## Convergence of channel segmentation at zero drain bias

A long transistor channel can be modelled as a chain of $N$ shorter transistors, each treated quasi-statically. At $V_{DS}=0$ the small-signal behaviour of both the channel and the chain can be solved in closed form, which gives the segmentation error as a function of $N$.

### Premises and conventions

1. The device is an n-channel thin-film transistor of length $L$ and width $W$, with $x=0$ at the source and $x=L$ at the drain. The gradual-channel approximation holds, transport is by drift, and the mobility $\mu$ and threshold voltage $V_T$ are constants.
2. The channel charge per length is $q=-WC_{ox}(V_G-V_T-V)$, where $C_{ox}$ is the gate capacitance per area and $V(x,t)$ is the channel potential. Every change of channel charge is balanced by an opposite change of gate charge. Overlap capacitances, contact resistances and trapping are left out of the model.
3. The bias is $V_S=V_D=0$ with overdrive $V_{ov}=V_G-V_T>0$. Source and drain are held at small-signal ground while the gate carries a signal $v_g$.
4. Small signals vary as $e^{st}$. A pole at $s=-\lambda$ is quoted by its magnitude $\lambda$. Currents at a terminal are positive when they enter the device.

The current in the $+x$ direction is $I=-\mu WC_{ox}(V_G-V_T-V)\,\partial V/\partial x$. At the bias point $V=0$ along the whole channel, so to first order in the signals

$$
i=-\frac1r\frac{\partial v}{\partial x},\qquad \delta q=c\,(v-v_g),\qquad r=\frac{1}{\mu WC_{ox}V_{ov}},\qquad c=WC_{ox}.
$$

With $R=rL$ and $C=cL$, the product $RC=L^2/(\mu V_{ov})$ contains neither $W$ nor $C_{ox}$.

### The distributed channel

Continuity, $\partial i/\partial x=-s\,\delta q$, gives

$$
\frac{\partial^2 v}{\partial x^2}=s\,rc\,(v-v_g),\qquad v(0)=v(L)=0 .
$$

For a driven gate, with $k^2=s\,rc$, the solution is

$$
v=v_g\left[1-\frac{\cosh k(x-L/2)}{\cosh (kL/2)}\right].
$$

The gate current is $s\int_0^L c\,(v_g-v)\,dx$. Hence the gate admittance is

$$
Y=sC\,\frac{\tanh z}{z},\qquad z=\frac{kL}{2}=\frac{\sqrt{sRC}}{2}.
$$

Define the gate time constant $\tau$ by the low-frequency expansion $Y=sC\,[1-s\tau+O(s^2)]$. Since $\tanh z/z=1-z^2/3+O(z^4)$, the distributed channel has

$$
\tau_\infty=\frac{RC}{12}.
$$

For the natural modes set $v_g=0$. The functions $v=\sin(m\pi x/L)$, $m=1,2,\dots$, satisfy the boundary conditions, and the differential equation then requires $s=-\lambda_m$ with

$$
\lambda_m=\frac{(m\pi)^2}{RC}.
$$

### Terminal currents of one segment

Cut the channel into $N$ equal segments of length $h=L/N$. Let one segment have left terminal $A$ and right terminal $B$, and let $x$ now run from $0$ to $h$ within it. Continuity gives $i(x)=i(0)-s\int_0^x\delta q\,dx'$. Integrating $i=-(1/r)\,\partial v/\partial x$ over the segment and exchanging the order of the double integral gives

$$
\frac{v_A-v_B}{r}=h\,i(0)-s\int_0^h (h-x)\,\delta q\,dx .
$$

The current entering at $A$ is $i_A=i(0)$, and the current entering at $B$ is $i_B=-i(h)$. Therefore

$$
i_A=\frac{v_A-v_B}{rh}+sQ_A,\qquad i_B=\frac{v_B-v_A}{rh}+sQ_B,
$$

$$
Q_A=\int_0^h\left(1-\frac xh\right)\delta q\,dx,\qquad Q_B=\int_0^h\frac xh\,\delta q\,dx .
$$

This is the Ward–Dutton charge partition. So far it follows from the linearised equations without a further approximation.

The quasi-static approximation replaces $\delta q$ by the charge that would exist in steady state at the instantaneous terminal voltages. In steady state $i$ is independent of $x$, so $v$ is linear between $v_A$ and $v_B$. Inserting $v=v_A(1-x/h)+v_Bx/h$ gives

$$
Q_A=ch\left(\frac{v_A}{3}+\frac{v_B}{6}-\frac{v_g}{2}\right),\qquad
Q_B=ch\left(\frac{v_A}{6}+\frac{v_B}{3}-\frac{v_g}{2}\right).
$$

The terms that link the charge at one channel terminal to the voltage at the other are the transcapacitive terms.

A lumped pi section has the same series resistance $rh$, but a capacitor $ch/2$ from each end to the gate. Its charges are $Q_A=(ch/2)(v_A-v_g)$ and $Q_B=(ch/2)(v_B-v_g)$. Both models are contained in

$$
Q_A=ch\left[\left(\tfrac12-\beta\right)v_A+\beta v_B-\tfrac12v_g\right],
$$

with $Q_B$ obtained by exchanging $A$ and $B$. Ward–Dutton segments have $\beta=1/6$; lumped pi sections have $\beta=0$.

### Equations of the chain

Number the nodes $j=0,\dots,N$, with $v_0=v_N=0$. No external current enters an interior node, so the two segment currents there add to zero:

$$
\frac{2v_j-v_{j-1}-v_{j+1}}{rh}+s\,ch\left[(1-2\beta)v_j+\beta(v_{j-1}+v_{j+1})-v_g\right]=0 .
$$

The gate charge is minus the sum of all segment charges. In each segment $Q_A+Q_B=ch[(v_A+v_B)/2-v_g]$ for either value of $\beta$. Each interior node belongs to two segments, hence

$$
Q_G=Cv_g-ch\sum_{j=1}^{N-1}v_j,\qquad Y_N=\frac{sQ_G}{v_g}.
$$

### Gate time constant of the chain

At $s=0$ the node equations reduce to $2v_j-v_{j-1}-v_{j+1}=0$ with grounded ends. Multiplying by $v_j$ and summing gives $\sum_{j=1}^{N}(v_j-v_{j-1})^2=0$, so every $v_j$ vanishes. The resistive matrix is therefore invertible, and near $s=0$ the node voltages have an expansion $v_j=s\,a_j+O(s^2)$.

In the node equation the terms containing $\beta$ multiply $s$ by voltages that are already of order $s$. They do not enter at first order, where

$$
2a_j-a_{j-1}-a_{j+1}=rc\,h^2v_g .
$$

Because $2j(N-j)-(j-1)(N-j+1)-(j+1)(N-j-1)=2$, the solution that vanishes at both ends is

$$
a_j=\frac{rc\,h^2}{2}\,j(N-j)\,v_g .
$$

The required sum is

$$
\sum_{j=1}^{N-1}j(N-j)=\frac{N^2(N-1)}{2}-\frac{(N-1)N(2N-1)}{6}=\frac{N(N^2-1)}{6}.
$$

With $ch=C/N$ and $rc\,h^2=RC/N^2$, the admittance becomes

$$
Y_N=sC\left[1-s\,\frac{RC}{N^3}\,\frac{N(N^2-1)}{12}+O(s^2)\right],
$$

and therefore

$$
\boxed{\;\tau_N=\frac{RC}{12}\left(1-\frac1{N^2}\right)\;}
$$

for Ward–Dutton segments and for lumped pi sections alike. A single segment has no interior node and gives $\tau_1=0$. The missing part, $\tau_\infty-\tau_N=(R/N)(C/N)/12$, equals the gate time constant of one distributed segment with grounded ends.

### Poles of the chain

Set $v_g=0$ and try $v_j=\sin(j\theta)$. The end conditions are met by $\theta=\theta_m=m\pi/N$ with $m=1,\dots,N-1$. Since $v_{j-1}+v_{j+1}=2\cos\theta\,v_j$, the node equation is satisfied at every interior node when $s=-\lambda_m^{(N)}$ with

$$
\lambda_m^{(N)}=\frac{N^2}{RC}\,\frac{2(1-\cos\theta_m)}{1-2\beta(1-\cos\theta_m)} .
$$

The $N-1$ sine vectors are eigenvectors of the symmetric second-difference matrix with distinct eigenvalues $2-2\cos\theta_m$. They are orthogonal and span the space of node voltages, so this list of poles is complete.

The distributed pole can be written $\lambda_m=N^2\theta_m^2/(RC)$. For fixed $m$ and increasing $N$, $\theta_m$ tends to zero. Using $2(1-\cos\theta)=\theta^2(1-\theta^2/12+\dots)$ in the numerator and the leading term $\theta^2$ in the denominator,

$$
\frac{\lambda_m^{(N)}}{\lambda_m}=1+\left(\beta-\frac1{12}\right)\theta_m^2+O(\theta_m^4).
$$

The two models thus have leading errors of equal size and opposite sign:

$$
\boxed{\;\frac{\lambda_m^{(N)}}{\lambda_m}-1=\pm\frac1{12}\left(\frac{m\pi}{N}\right)^2+O(N^{-4})\;}
$$

The plus sign belongs to Ward–Dutton segments and the minus sign to lumped pi sections.

The signs hold for each $m$ from $1$ to $N-1$, beyond the leading order. Put $\varphi=\theta_m/2$, so that $0<\varphi<\pi/2$. For lumped sections the ratio is $\sin^2\varphi/\varphi^2$, which is below one. For Ward–Dutton segments

$$
\frac{\lambda_m^{(N)}}{\lambda_m}=\frac{1}{\varphi^2}\,\frac{1}{1/\sin^2\varphi-2/3},
$$

which exceeds one if $g(\varphi)=1/\sin^2\varphi-1/\varphi^2<2/3$. The denominator is positive because $\sin^2\varphi<1$. The partial-fraction series of $1/\sin^2\varphi$ gives

$$
g(\varphi)=\sum_{n=1}^{\infty}\left[\frac1{(n\pi-\varphi)^2}+\frac1{(n\pi+\varphi)^2}\right].
$$

Each bracket increases with $\varphi$ on this interval, since its derivative is $2/(n\pi-\varphi)^3-2/(n\pi+\varphi)^3>0$. Hence $g(\varphi)<g(\pi/2)=1-4/\pi^2$, and this is below $2/3$ because $\pi^2<12$.

The relative pole error $\lambda_m^{(N)}/\lambda_m-1$ is plotted against $m/N$, the only variable on which it depends, for both kinds of segment and with the leading terms $\pm(m\pi/N)^2/12$. The two errors keep opposite signs over the whole range and follow the leading terms when $m/N$ is small. Towards $m/N=1$ the symmetry is lost: the Ward–Dutton error passes through a maximum and falls again, while the lumped error continues to grow in magnitude.

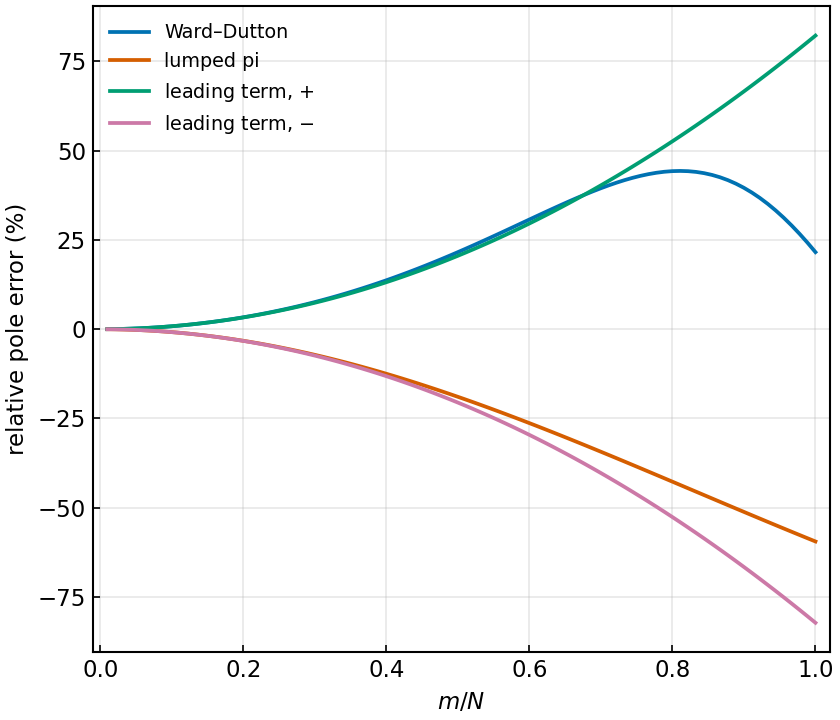

### Poles seen by the gate

The gate drives all interior nodes equally, and $Q_G$ contains their unweighted sum. By orthogonality, both the excitation of mode $m$ and its contribution to $Q_G$ are proportional to

$$
\sum_{j=1}^{N-1}\sin(j\theta_m)=\frac{1-(-1)^m}{2}\cot\frac{\theta_m}{2}.
$$

This vanishes for even $m$ and is positive for odd $m$. With source and drain grounded, the gate admittance therefore contains the odd-numbered poles.

### Illustration: a thin-film transistor in 10 segments

Take a model transistor with $L=$ 50 µm and $N=$ 10, so that each segment is 5.00 µm long. The mobility, 10 cm²/(V s), and the overdrive, 5 V, are assumed. Then

$$
RC=\frac{L^2}{\mu V_{ov}}
$$

equals 500 ns. The distributed channel has the gate time constant $\tau_\infty=$ 41.67 ns, and the chain has $\tau_N=$ 41.25 ns. The chain's value is low by 1.00 percent with either kind of segment.

The first three poles in the gate admittance follow from the closed forms. The last column is the magnitude of the leading error, $(m\pi/N)^2/12$.

| $m$ | $\lambda_m$ (s⁻¹) | Ward–Dutton error (%) | Lumped pi error (%) | Leading magnitude (%) |
|---|---|---|---|---|
| 1 | 1.97 × 10⁷ | 0.825 | −0.820 | 0.822 |
| 3 | 1.78 × 10⁸ | 7.60 | −7.19 | 7.40 |
| 5 | 4.93 × 10⁸ | 21.6 | −18.9 | 20.6 |

The assumed mobility and overdrive set the times and pole magnitudes. The percentage errors depend on $m$ and $N$ alone.